## The dispersion coefficient from a dipole-oscillator-strength distribution

### Statement and conventions

Two neutral molecules A and B in their ground states, a distance $R$ apart, have an interaction energy whose dipole–dipole dispersion part is $U=-C_6/R^6$. The coefficient $C_6$ follows from the photoabsorption cross sections $\sigma_A(E)$ and $\sigma_B(E)$ of the separate molecules.

Atomic units are used throughout the formulas: $\hbar=m_e=e=4\pi\varepsilon_0=1$. Energy and angular frequency then have the same unit, and $c$ is the reciprocal of the fine-structure constant. The density of dipole oscillator strength per unit excitation energy is written $g(E)=df/dE$; a discrete line enters it as a delta function. The result has three parts:

$$g(E)=\frac{c\,\sigma(E)}{2\pi^2},\tag{1}$$

$$\alpha(i\omega)=\int_0^\infty\frac{g(E)\,dE}{E^2+\omega^2},\tag{2}$$

$$C_6=\frac{3}{\pi}\int_0^\infty\alpha_A(i\omega)\,\alpha_B(i\omega)\,d\omega
=\frac32\iint\frac{g_A(E)\,g_B(E')}{E\,E'\,(E+E')}\,dE\,dE'.\tag{3}$$

In SI units equation (1) reads $\sigma=(he^2/4\varepsilon_0m_ec)\,df/dE$.

Both derivations start from the same interaction. The charge clouds do not overlap, the nuclei are fixed, and the field of one molecule reaches the other without delay. With $\mathbf n$ the unit vector from A to B, the dipole–dipole operator is

$$V=\sum_{ij}T_{ij}\,\mu^A_i\mu^B_j,\qquad T_{ij}=\frac{\delta_{ij}-3n_in_j}{R^3}.\tag{4}$$

With the $z$ axis along $\mathbf n$, the matrix $T$ is diagonal with entries $1,1,-2$ over $R^3$. Hence

$$\sum_{ij}T_{ij}^2=\frac{6}{R^6}.\tag{5}$$

Each molecule is taken to be nonpolar, with an isotropic dipole response. The energy $U$ is the shift that $V$ produces to second order.

### Route one: stationary states and perturbation theory

**The energy.** Let $m$ label the excited levels of A, with excitation energy $E_m$, and $n$ those of B. Each label covers all degenerate states of its level. Define $M_m^2$ as the sum of $|\langle 0|\mu_i|m\rangle|^2$ over the three directions $i$ and over those states. Isotropy means that, summed over the states of a level,

$$\sum\langle0|\mu_i|m\rangle\langle m|\mu_k|0\rangle=\frac{M_m^2}{3}\,\delta_{ik}.\tag{6}$$

The first-order energy $\langle V\rangle$ vanishes because both permanent dipoles are zero. For the same reason, $V$ does not connect the ground state to states in which one molecule alone is excited. The second-order energy therefore contains joint excitations:

$$U=-\sum_{mn}\frac{1}{E_m+E_n}\sum_{ijkl}T_{ij}T_{kl}\,\frac{M_m^2}{3}\delta_{ik}\,\frac{M_n^2}{3}\delta_{jl}.$$

The sums over directions reduce to equation (5), so

$$U=-\frac{2}{3R^6}\sum_{mn}\frac{M_m^2M_n^2}{E_m+E_n}.\tag{7}$$

The oscillator strength of a level, averaged over orientation, is $f_m=\tfrac23E_mM_m^2$. Substitution of $M_m^2=3f_m/(2E_m)$, and likewise for $n$, gives the factor $\tfrac23\cdot\tfrac94=\tfrac32$:

$$C_6=\frac32\sum_{mn}\frac{f_mf_n}{E_mE_n(E_m+E_n)}.\tag{8}$$

With $g(E)=\sum_mf_m\,\delta(E-E_m)$, and with the sum read as an integral in the continuum, this is the double integral in equation (3).

**The cross section.** A light wave with field $F_0\cos\omega t$ along $z$ adds $-\mu_zF_0\cos\omega t$ to the Hamiltonian. Its absorbing part has amplitude $F_0/2$. Fermi's golden rule gives the transition rate

$$\Gamma=2\pi\,\frac{F_0^2}{4}\sum_m\frac{M_m^2}{3}\,\delta(E_m-\omega).$$

The absorbed power is $\omega\Gamma$ and the mean intensity of the wave is $cF_0^2/8\pi$. Their ratio is the cross section:

$$\sigma(\omega)=\frac{4\pi^2\omega}{3c}\sum_mM_m^2\,\delta(E_m-\omega)=\frac{2\pi^2}{c}\,g(\omega).$$

This is equation (1).

**Separation of the two molecules.** The denominator $E+E'$ couples the distributions. For positive $p\neq q$, partial fractions give

$$\frac{1}{(p^2+\omega^2)(q^2+\omega^2)}=\frac{1}{q^2-p^2}\left[\frac1{p^2+\omega^2}-\frac1{q^2+\omega^2}\right].$$

Since $\int_0^\infty d\omega/(p^2+\omega^2)=\pi/2p$, integration yields

$$\frac2\pi\int_0^\infty\frac{d\omega}{(p^2+\omega^2)(q^2+\omega^2)}=\frac{1}{pq(p+q)},\tag{9}$$

and continuity extends this to $p=q$. With $p=E$ and $q=E'$, the double integral becomes

$$C_6=\frac3\pi\int_0^\infty d\omega\left[\int\frac{g_A(E)\,dE}{E^2+\omega^2}\right]\left[\int\frac{g_B(E')\,dE'}{E'^2+\omega^2}\right].$$

The brackets are polarizabilities. First-order time-dependent perturbation theory gives the dipole response to a field of frequency $\omega$ as

$$\alpha(\omega)=\sum_m\frac{2E_m}{E_m^2-\omega^2}\,\frac{M_m^2}{3}=\int\frac{g(E)\,dE}{E^2-\omega^2},\tag{10}$$

for $\omega$ away from the absorption energies. Replacing $\omega$ by $i\omega$ gives equation (2), and the first route is complete.

### Route two: linear response and fluctuations

This route uses no excited states. It obtains the energy from the correlation between the two fluctuating dipoles, and that correlation from the response of the pair.

**The energy as a correlation.** Let the Hamiltonian be $H_A+H_B+\lambda V$, with $\lambda$ running from 0 to 1. The Hellmann–Feynman theorem gives

$$\frac{dU}{d\lambda}=\langle V\rangle_\lambda=\sum_{ij}T_{ij}\,\langle\mu_i^A\mu_j^B\rangle_\lambda.\tag{11}$$

For $U$ to second order in $V$, the correlation is needed to first order in $\lambda$.

**The cross response.** Apply a weak field $F_j(t)$ to B alone. At $\lambda=0$ it induces in B a dipole whose frequency components are $\alpha_BF_j$, and it leaves A undisturbed. Now let $\lambda V$ act once. Kubo's formula for the dipole of A contains the commutator

$$\left\langle\left[\mu_i^A(t),\,\mu_k^A(t')\,\mu_l^B(t')\right]\right\rangle=\left\langle\left[\mu_i^A(t),\mu_k^A(t')\right]\right\rangle\left\langle\mu_l^B(t')\right\rangle,$$

where the operators evolve without $V$. The factorization holds because operators of A then commute with those of B and the state is a product. Molecule A thus responds to the mean field $-\lambda\sum_lT_{kl}\langle\mu_l^B\rangle$. To first order in $\lambda$, the response of $\mu_i^A$ to a field on $\mu_j^B$ is

$$\chi_{ij}(\omega)=-\lambda\,\alpha_A(\omega)\,T_{ij}\,\alpha_B(\omega).\tag{12}$$

Interchanging the roles of A and B gives the same function.

**From response to correlation.** For a nondegenerate ground state and this symmetric response, the fluctuation–dissipation theorem at zero temperature states

$$\langle\mu_i^A\mu_j^B\rangle_\lambda=\frac1\pi\int_0^\infty\operatorname{Im}\chi_{ij}(\omega)\,d\omega.\tag{13}$$

The mean dipoles remain zero to first order in $\lambda$, so their product need not be subtracted. With time dependence $e^{-i\omega t}$, causality makes each $\alpha(\omega)$ analytic in the upper half-plane. Each falls as $\omega^{-2}$ at large $|\omega|$, so the integral of $\chi_{ij}$ along the positive real axis can be turned onto the positive imaginary axis:

$$\int_0^\infty\chi_{ij}(\omega)\,d\omega=i\int_0^\infty\chi_{ij}(i\omega)\,d\omega.$$

On the imaginary axis $\alpha$ is real, because a real field induces a real dipole. The imaginary part of the left side is therefore $\int_0^\infty\chi_{ij}(i\omega)\,d\omega$. Equations (5), (11), (12) and (13) combine to

$$\frac{dU}{d\lambda}=-\lambda\,\frac{6}{\pi R^6}\int_0^\infty\alpha_A(i\omega)\,\alpha_B(i\omega)\,d\omega.$$

Integration over $\lambda$ supplies a factor $\tfrac12$, and the first form of equation (3) follows.

**The polarizability from absorption.** A field $F_0\cos\omega t$ induces the dipole $F_0(\operatorname{Re}\alpha\cos\omega t+\operatorname{Im}\alpha\sin\omega t)$. The mean power it absorbs is $\tfrac12\omega F_0^2\operatorname{Im}\alpha$. Division by the intensity $cF_0^2/8\pi$ gives

$$\sigma(\omega)=\frac{4\pi\omega}{c}\operatorname{Im}\alpha(\omega).\tag{14}$$

Next, integrate $x\,\alpha(x)/(x^2+\omega^2)$ over the whole real axis and close the contour above. The pole at $x=i\omega$ contributes $i\pi\,\alpha(i\omega)$. On the axis, $\operatorname{Re}\alpha$ is even and drops out, while $\operatorname{Im}\alpha$ is odd and counts twice. Therefore

$$\alpha(i\omega)=\frac2\pi\int_0^\infty\frac{E\operatorname{Im}\alpha(E)}{E^2+\omega^2}\,dE
=\frac{c}{2\pi^2}\int_0^\infty\frac{\sigma(E)\,dE}{E^2+\omega^2}.\tag{15}$$

This contains equations (1) and (2), and the second route is complete.

### What each route assumes

Both routes assume ground-state molecules without permanent dipoles, isotropic response, fixed nuclei, no charge overlap and the undelayed interaction of equation (4). Both stop at second order in $V$.

Route one further assumes

- a complete set of stationary states for each molecule, with the continuum treated as a limit of discrete levels;
- a nondegenerate ground state, so that the second-order formula applies;
- light weak enough for the golden rule and for first-order response.

Route two further assumes

- a ground state that remains nondegenerate and changes smoothly as $\lambda$ grows from zero;
- a linear, causal response that falls as $\omega^{-2}$ at high frequency;
- the fluctuation–dissipation theorem at zero temperature.

The first route finds $C_6$ as a double sum and needs equation (9) to separate the molecules. The second finds the separated form directly and needs analyticity to connect it with absorption.

A solvable pair tests the common result. Let A and B be isotropic oscillators of unit charge and mass, with frequencies $p$ and $q$. For each diagonal entry $t$ of $T$, the squared mode frequencies are the eigenvalues of a matrix with diagonal $p^2,q^2$ and off-diagonal element $t$. The sum of the two mode frequencies is

$$\sqrt{p^2+q^2+2\sqrt{p^2q^2-t^2}}=p+q-\frac{t^2}{2pq(p+q)}+O(t^4).$$

Half the change, summed over the three entries with $\sum t^2=6/R^6$, is $-\tfrac32/[pq(p+q)R^6]$. Equation (8) with $f=1$ for each oscillator gives the same energy.

### Constraints on the distribution

For $N$ electrons with nonrelativistic kinetic energy and velocity-independent potentials, the Thomas–Reiche–Kuhn sum rule requires

$$S(0)=\int_0^\infty g(E)\,dE=N.\tag{16}$$

A refractive index supplies a second condition. For a gas of number density $\rho$, to first order in $\rho\alpha$, and for a photon energy $\omega_0$ below the absorption threshold,

$$n(\omega_0)-1=2\pi\rho\,\alpha(\omega_0)=2\pi\rho\int\frac{g(E)\,dE}{E^2-\omega_0^2}.\tag{17}$$

Suppose the absorption consists of two bands whose shapes $h_j(E)$, each of unit area, are known, while their strengths $s_j$ are not. Then $g=s_1h_1+s_2h_2$. Let $D_j=\int h_j\,dE/(E^2-\omega_0^2)$, and let $\alpha_r$ be the polarizability obtained from the refractivity. The two conditions have the solution

$$s_1=\frac{\alpha_r-ND_2}{D_1-D_2},\qquad s_2=N-s_1.\tag{18}$$

### A two-band model of a process-gas molecule

Consider a model molecule with the electron count of silane, SiH$_4$, so that $N=$ 18. It is assumed to be nonpolar and isotropic. Its absorption is assumed to form two flat bands, from 8 to 24 eV and from 100 to 400 eV. A made-up refractivity reading completes the data: $n-1=$ 7.4 × 10⁻⁴ at a photon energy of 2 eV and a number density of 2.5 × 10²⁵ m$^{-3}$. The results below belong to this model.

For a flat band between $a_j$ and $b_j$,

$$D_j=\frac{1}{2\omega_0(b_j-a_j)}\ln\frac{(b_j-\omega_0)(a_j+\omega_0)}{(b_j+\omega_0)(a_j-\omega_0)},$$

$$A_j(\omega)=\int\frac{h_j\,dE}{E^2+\omega^2}=\frac{\arctan(\omega/a_j)-\arctan(\omega/b_j)}{\omega\,(b_j-a_j)}.$$

The reading corresponds to $\alpha_r=$ 31.8 atomic units. Equation (18) then fixes the strengths, and equation (1) the heights of the bands:

| Band | Strength $s_j$ | Cross section (nm²) |
|---|---|---|
| lower | 7.95 | 0.00545 |
| upper | 10.1 | 3.68 × 10⁻⁴ |

Both strengths are positive, as an absorption spectrum from the ground state requires. For two like molecules,

$$C_6=\sum_{jk}s_js_kB_{jk},\qquad B_{jk}=\frac3\pi\int_0^\infty A_j(\omega)A_k(\omega)\,d\omega,\tag{19}$$

and the value is $C_6=$ 333 atomic units, that is, in $E_ha_0^6$. The upper band holds 55.9 % of the oscillator strength. The terms in equation (19) that involve it supply 2.34 % of $C_6$.

### Sensitivity to the cross section

Let $g$ change by $\delta g$ in both members of a like pair, and let $\delta\alpha$ be the resulting change of $\alpha(i\omega)$. Since $C_6$ is quadratic in $\alpha$,

$$\Delta C_6=\int K(E)\,\delta g(E)\,dE+\frac3\pi\int_0^\infty[\delta\alpha(i\omega)]^2\,d\omega,\tag{20}$$

with the first-order kernel

$$K(E)=\frac6\pi\int_0^\infty\frac{\alpha(i\omega)\,d\omega}{E^2+\omega^2}=3\int\frac{g(E')\,dE'}{E\,E'\,(E+E')}.\tag{21}$$

The second form follows from equation (9). It shows that $K$ is positive and decreases with $E$. A transfer of strength to lower energy at fixed $N$ makes the linear term positive. The quadratic term is never negative, so the transfer raises $C_6$.

For the flat bands,

$$K(E)=\frac3{E^2}\sum_j\frac{s_j}{b_j-a_j}\ln\frac{b_j(E+a_j)}{a_j(E+b_j)}.$$

An admissible $\delta g$ must preserve equation (16) and, if the reading is kept, equation (17). Such a change satisfies $\int\delta g\,dE=0$ and $\int\delta g\,dE/(E^2-\omega_0^2)=0$. Any combination $\kappa_0+\kappa_1/(E^2-\omega_0^2)$ with constant $\kappa_0,\kappa_1$ can then be subtracted from $K$ without changing the linear term. To first order, an error that satisfies both constraints changes $C_6$ only through the part of $K$ that the constraints do not reproduce.

**A changed reading.** Raise the refractivity reading by 1 % and keep the band shapes. By equation (18), $\delta s_1=\delta\alpha_r/(D_1-D_2)$ and $\delta s_2=-\delta s_1$. With $\bar K_j$ the mean of $K$ over band $j$, the linear change is $\delta s_1(\bar K_1-\bar K_2)$. It amounts to 1.98 % of $C_6$. The quadratic term adds 0.00979 %.

**A changed band edge.** Move the upper edge of the lower band from 24 eV to an assumed 26 eV. If the strengths are held fixed, $C_6$ changes by −12.4 %. This spectrum still satisfies the sum rule but no longer reproduces the refractivity. If equation (18) is solved again with the new shape, the change is 2.69 %. In this model the refractivity constraint reduces the magnitude of the error that the misplaced edge causes, and reverses its sign.

How does $C_6$ respond when the upper edge of the lower band is misplaced in either direction? The plot shows $C_6$ relative to its original value as this edge moves, with the lower edge kept at 8 eV and the upper band, the electron count and the refractivity reading unchanged. With the strengths held fixed, $C_6$ falls as the edge moves up; with the strengths solved again from equation (18), it rises, and less steeply.

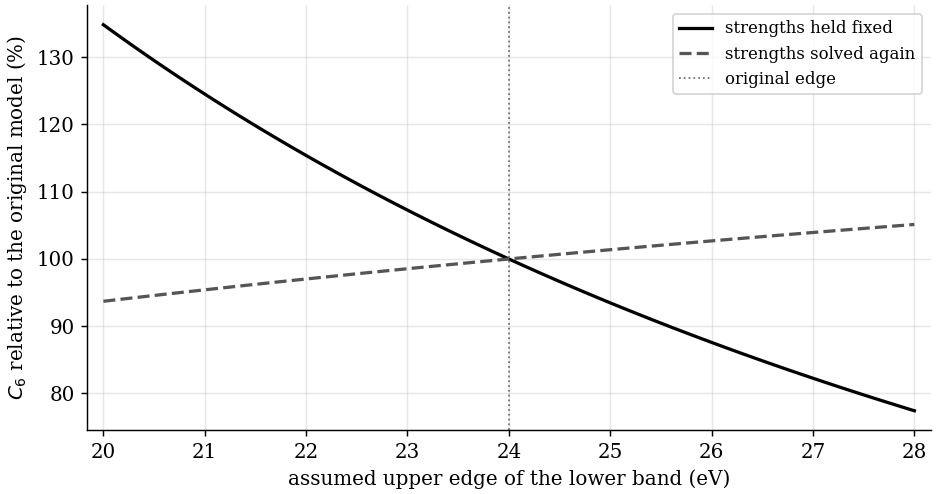

